# Diffusion current from a point charge below a wide junction

## Premises and conventions

I treat the neutral p-type substrate as the half-space $\zeta>0$. The plane $\zeta=0$ is the edge of the junction's depletion region, $\zeta$ grows into the substrate, and $x,y$ run along the junction. My premises are these.

1. Electrons in the neutral substrate diffuse with a constant coefficient $D$. There is no electric field there.
2. An electron density that differs from its equilibrium value $n_{\rm eq}$ relaxes to it linearly, with a uniform lifetime $\tau$.
3. The junction absorbs: the electron density is zero at $\zeta=0$ for every $x,y$ and $t$. The edge does not move.
4. The junction is wide and the substrate deep: I let both extend to infinity, and the density added by the release decays there, together with its gradient.
5. The substrate is in its steady state until $t=0$. At that instant $N$ electrons are released at the point $(0,0,z)$ with $z>0$.

I write $e>0$ for the elementary charge and $Q=eN>0$ for the magnitude of the released electron charge. The current $I(t)$ is the magnitude of the charge that crosses $\zeta=0$ per unit time because of the release. The electrons cross towards $-\zeta$, so the conventional current there points towards $+\zeta$.

The claim I want to derive is

$$I(t)=\frac{Qz}{\sqrt{4\pi Dt^3}}\exp\left(-\frac{z^2}{4Dt}-\frac{t}{\tau}\right),\qquad \frac{1}{Q}\int_0^\infty I\,dt=e^{-z/\sqrt{D\tau}} .$$

## Separating the released charge from the background

By premises 1 and 2 the total electron density $n_{\rm tot}$ obeys, after the release,

$$\frac{\partial n_{\rm tot}}{\partial t}=D\nabla^2 n_{\rm tot}-\frac{n_{\rm tot}-n_{\rm eq}}{\tau}.$$

The steady density $n_{\rm st}$ that was present before the release obeys the same equation with zero on the left, and it also vanishes at $\zeta=0$. I subtract the two equations. The constant source $n_{\rm eq}/\tau$ cancels, and the difference $n=n_{\rm tot}-n_{\rm st}$ satisfies

$$\frac{\partial n}{\partial t}=D\nabla^2 n-\frac{n}{\tau},\qquad n\big|_{\zeta=0}=0,\qquad n\big|_{t=0}=N\,\delta(x)\,\delta(y)\,\delta(\zeta-z).$$

So $I(t)$ adds to the steady current of the junction, and I can calculate it from $n$ by itself.

## From three dimensions to one

The current collects every electron that crosses the plane, wherever it does so. I therefore need the laterally integrated density

$$u(\zeta,t)=\int_{-\infty}^{\infty}\int_{-\infty}^{\infty}n\,dx\,dy ,$$

a number of electrons per unit depth. Integrating $\partial^2n/\partial x^2$ over $x$ gives the difference of $\partial n/\partial x$ at the two ends, which is zero by premise 4. The same holds for $y$. What remains is

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial \zeta^2}-\frac{u}{\tau},\qquad u(0,t)=0,\qquad u(\zeta,0)=N\,\delta(\zeta-z).$$

This step uses the width of the junction: the boundary condition is the same at every lateral position, so it survives the integration.

## Taking out recombination

I set $u=N e^{-t/\tau}w$. Differentiating the exponential produces $-u/\tau$, which cancels the loss term. Hence

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial\zeta^2},\qquad w(0,t)=0,\qquad w(\zeta,0)=\delta(\zeta-z).$$

Here $w$ is the density per released electron in a substrate without recombination. The factor $e^{-t/\tau}$ is the probability that an electron which stays in the substrate has not recombined by time $t$.

## Solving with a sine transform

I define

$$S(k,t)=\int_0^\infty w(\zeta,t)\sin(k\zeta)\,d\zeta .$$

Two integrations by parts give

$$\int_0^\infty\frac{\partial^2w}{\partial\zeta^2}\sin(k\zeta)\,d\zeta=\left[\frac{\partial w}{\partial\zeta}\sin(k\zeta)-k\,w\cos(k\zeta)\right]_0^\infty-k^2S .$$

The bracket vanishes at infinity by premise 4. At $\zeta=0$ its first term vanishes through the sine and its second through $w(0,t)=0$. The diffusion equation becomes

$$\frac{\partial S}{\partial t}=-Dk^2S,\qquad S(k,0)=\sin(kz),$$

with the solution $S=\sin(kz)\,e^{-Dk^2t}$. The inverse sine transform then returns

$$w=\frac{2}{\pi}\int_0^\infty e^{-Dk^2t}\sin(kz)\sin(k\zeta)\,dk
=\frac1\pi\int_0^\infty e^{-Dk^2t}\big[\cos k(\zeta-z)-\cos k(\zeta+z)\big]dk .$$

Both terms have the form

$$J(b)=\int_0^\infty e^{-ak^2}\cos(bk)\,dk,\qquad a=Dt>0 .$$

Differentiating with respect to $b$ and integrating by parts, I get

$$J'(b)=-\int_0^\infty k\,e^{-ak^2}\sin(bk)\,dk=-\frac{b}{2a}J(b).$$

With the Gaussian integral $J(0)=\frac12\sqrt{\pi/a}$ this integrates to

$$J(b)=\frac12\sqrt{\frac{\pi}{a}}\;e^{-b^2/(4a)} .$$

I insert it with $b=\zeta-z$ and $b=\zeta+z$:

$$w(\zeta,t)=\frac{1}{\sqrt{4\pi Dt}}\left[e^{-(\zeta-z)^2/(4Dt)}-e^{-(\zeta+z)^2/(4Dt)}\right].$$

The first term is free spreading from the release depth. The second is a negative image at $-z$, and the two cancel at $\zeta=0$. For $\zeta>0$ we have $(\zeta-z)^2<(\zeta+z)^2$, so $w$ is positive, as a density of added electrons must be.

## Current through the junction edge

Fick's law gives the electron flow towards $+\zeta$ as $-D\,\partial u/\partial\zeta$. The flow into the junction has the opposite sign, so

$$I(t)=eD\,\frac{\partial u}{\partial\zeta}\bigg|_{\zeta=0}=QD\,e^{-t/\tau}\,\frac{\partial w}{\partial\zeta}\bigg|_{\zeta=0}.$$

The derivative of $w$ is

$$\frac{\partial w}{\partial\zeta}=\frac{1}{\sqrt{4\pi Dt}}\left[-\frac{\zeta-z}{2Dt}e^{-(\zeta-z)^2/(4Dt)}+\frac{\zeta+z}{2Dt}e^{-(\zeta+z)^2/(4Dt)}\right].$$

At $\zeta=0$ the two terms are equal and add:

$$\frac{\partial w}{\partial\zeta}\bigg|_{\zeta=0}=\frac{1}{\sqrt{4\pi Dt}}\,\frac{z}{Dt}\,e^{-z^2/(4Dt)} .$$

Multiplying by $QD\,e^{-t/\tau}$ cancels one factor $D$ and collects $t\sqrt t=\sqrt{t^3}$ in the denominator. The result is

$$\boxed{I(t)=\frac{Qz}{\sqrt{4\pi Dt^3}}\exp\left(-\frac{z^2}{4Dt}-\frac{t}{\tau}\right)}$$

The dimensions agree: $z/\sqrt{Dt^3}$ is an inverse time, and $Q$ times an inverse time is a current.

## Charge collected up to time $t$

I want the running integral as well as its final value. Let

$$A=\frac{z}{2\sqrt{Dt}},\qquad B=\sqrt{\frac{t}{\tau}},\qquad \lambda=\sqrt{D\tau},$$

where $\lambda$ is the diffusion length. The product $2AB=z/\lambda$ does not depend on time. This suggests the trial function

$$P(t)=\frac12\left[e^{-z/\lambda}\,{\rm erfc}(A-B)+e^{z/\lambda}\,{\rm erfc}(A+B)\right].$$

To differentiate it I use ${\rm erfc}'(v)=-2e^{-v^2}/\sqrt\pi$. The exponentials combine to the same factor in both terms:

$$e^{-2AB}e^{-(A-B)^2}=e^{2AB}e^{-(A+B)^2}=e^{-A^2-B^2}.$$

The derivatives of $B$ then cancel, and with $dA/dt=-A/(2t)$,

$$\frac{dP}{dt}=-\frac{2}{\sqrt\pi}\frac{dA}{dt}e^{-A^2-B^2}=\frac{A}{\sqrt\pi\,t}e^{-A^2-B^2}=\frac{z}{\sqrt{4\pi Dt^3}}e^{-z^2/(4Dt)-t/\tau}=\frac{I(t)}{Q}.$$

For $t\to0^+$ we have $A\to\infty$ and $B\to0$, so both error functions vanish and $P\to0$. Therefore $P(t)$ is the fraction of $Q$ collected up to time $t$.

For $t\to\infty$ we have $A\to0$ and $B\to\infty$. Then ${\rm erfc}(A-B)\to2$ and ${\rm erfc}(A+B)\to0$, which leaves

$$\boxed{\frac{Q_{\rm col}}{Q}=P(\infty)=e^{-z/\lambda}=e^{-z/\sqrt{D\tau}}}$$

## Accounting for the lost electrons

The electrons that are not collected must have recombined. I check this with a separate calculation. Let $U(\zeta)=\int_0^\infty(u/N)\,dt$. Integrating the equation for $u/N$ over all times, with $u\to0$ at late times, gives

$$D\,U''-\frac{U}{\tau}=-\delta(\zeta-z),\qquad U(0)=0,\qquad U(\infty)=0 .$$

Away from $\zeta=z$ the solutions are $e^{\pm\zeta/\lambda}$. At $\zeta=z$ the function is continuous and its slope jumps by $-1/D$. The two boundary conditions and these two matching conditions fix

$$U(\zeta)=\frac{\lambda}{2D}\left[e^{-|\zeta-z|/\lambda}-e^{-(\zeta+z)/\lambda}\right].$$

The collected fraction is $D\,U'(0)=e^{-z/\lambda}$, in agreement with the time integral of the current. The recombined fraction is

$$\frac1\tau\int_0^\infty U\,d\zeta=\frac{\lambda}{2D\tau}\left[\lambda\left(2-e^{-z/\lambda}\right)-\lambda e^{-z/\lambda}\right]=1-e^{-z/\lambda},$$

where I used $\lambda^2=D\tau$. The two fractions add to one, so every released electron is accounted for.

## When the current peaks, and when the charge arrives

The logarithmic derivative of the current is

$$\frac{1}{I}\frac{dI}{dt}=\frac{1}{t^2}\left(\frac{z^2}{4D}-\frac{3t}{2}-\frac{t^2}{\tau}\right).$$

The bracket starts positive and falls steadily with $t$, so it has one zero, and this zero is the maximum of $I$. The positive root of the quadratic is

$$t_{\rm p}=\frac{3\tau}{4}\left[\sqrt{1+\frac{4z^2}{9D\tau}}-1\right].$$

Without recombination the last term of the bracket is absent and the peak lies at $z^2/(6D)$. Recombination moves it earlier, because it makes the bracket smaller at every $t>0$.

The mean arrival time of the collected electrons follows from the collected fraction. I write $r=1/\tau$ and let $f(t)=z\,e^{-z^2/(4Dt)}/\sqrt{4\pi Dt^3}$ be the arrival rate per electron without recombination. Then

$$\int_0^\infty f(t)\,e^{-rt}\,dt=e^{-z\sqrt{r/D}} .$$

For $r>0$ the exponential lets me differentiate under the integral, which brings down a factor $-t$. Dividing by the collected fraction gives

$$\bar t=-\frac{d}{dr}\ln e^{-z\sqrt{r/D}}=\frac{z}{2\sqrt{Dr}}=\frac{z\lambda}{2D}.$$

The peak time and the mean time thus depend on $z$ differently: $\bar t$ is linear in the depth, while $t_{\rm p}$ without recombination is quadratic.

## From a point to a track

The equations for $n$ are linear, so the contributions of several point charges add. Let a straight track at right angles to the junction release a constant charge $g$ per unit length from the edge down to depth $L$. Its collected diffusion charge is

$$Q_{\rm track}=\int_0^L g\,e^{-z/\lambda}\,dz=g\lambda\left(1-e^{-L/\lambda}\right).$$

For $L\to\infty$ this tends to $g\lambda$, the charge released within one diffusion length.

## Numerical illustration: electrons in a p-type silicon substrate

I consider a point charge of 10 fC released 20 µm below the metallurgical junction of an n-type layer on p-type silicon at 300 K. The acceptor density is 10¹⁵ cm⁻³, and the total potential drop across the junction, built-in part included, is 2 V.

**Depth below the absorbing edge.** The formulas need $z$ measured from the depletion edge. For this estimate I let the depleted p-side carry the charge density $-eN_A$ and the whole drop $V$. The field is zero at the edge and grows linearly to $eN_AW/(\varepsilon_r\varepsilon_0)$ at the metallurgical junction. The area under this triangle is $V$, so

$$V=\frac{eN_AW^2}{2\varepsilon_r\varepsilon_0},\qquad W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V}{eN_A}} .$$

With the compiled static dielectric constant $\varepsilon_r$ = 11.7 of silicon (Ioffe Institute, 300 K) I get $W$ = 1.61 µm. The release depth below the edge is $z=d-W$ = 18.4 µm, where $d$ is the depth below the metallurgical junction.

**Diffusion length.** I take an assumed electron mobility $\mu$ = 1000 cm²/(V s) and an assumed lifetime $\tau$ = 1 µs. The results below are therefore those of a model substrate. For nondegenerate electrons the Einstein relation gives

$$D=\frac{\mu k_{\rm B}T}{e},$$

which is 25.9 cm²/s. The diffusion length is $\lambda=\sqrt{D\tau}$ = 50.8 µm, and $z/\lambda$ = 0.362.

**Results.** I insert these values into the formulas for $P$, $t_{\rm p}$, $I$ and $\bar t$.

| Quantity | Value |
|---|---|
| collected fraction $e^{-z/\lambda}$ | 0.696 |
| collected charge $Q_{\rm col}$ | 6.96 fC |
| peak time $t_{\rm p}$ | 21.5 ns |
| peak current $I(t_{\rm p})$ | 69.2 nA |
| mean arrival time $\bar t$ | 181 ns |
| charge collected in the first 100 ns | 4.00 fC |

The mean arrival time is later than the peak: the slow decay after the maximum carries much of the weight. Of the charge that is eventually collected, a fraction 0.574 has crossed the edge after 100 ns. The remaining 2.96 fC arrives later, and 3.04 fC is lost to recombination in the substrate.

The current peak becomes lower and moves to later times as the charge is released deeper. The curves show $I(t)$ on a logarithmic time axis for three depths $d$ below the metallurgical junction, each with a released charge of 10 fC. The acceptor density, potential drop, temperature, mobility and lifetime keep the values given above.

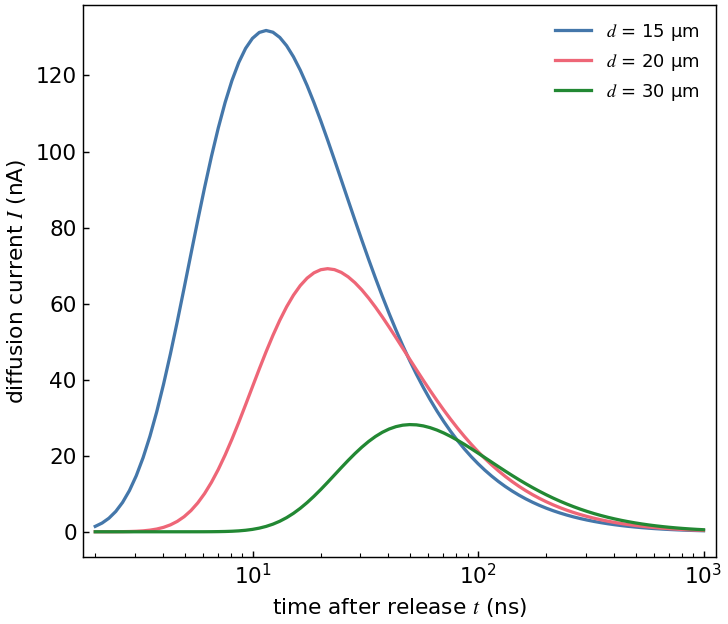

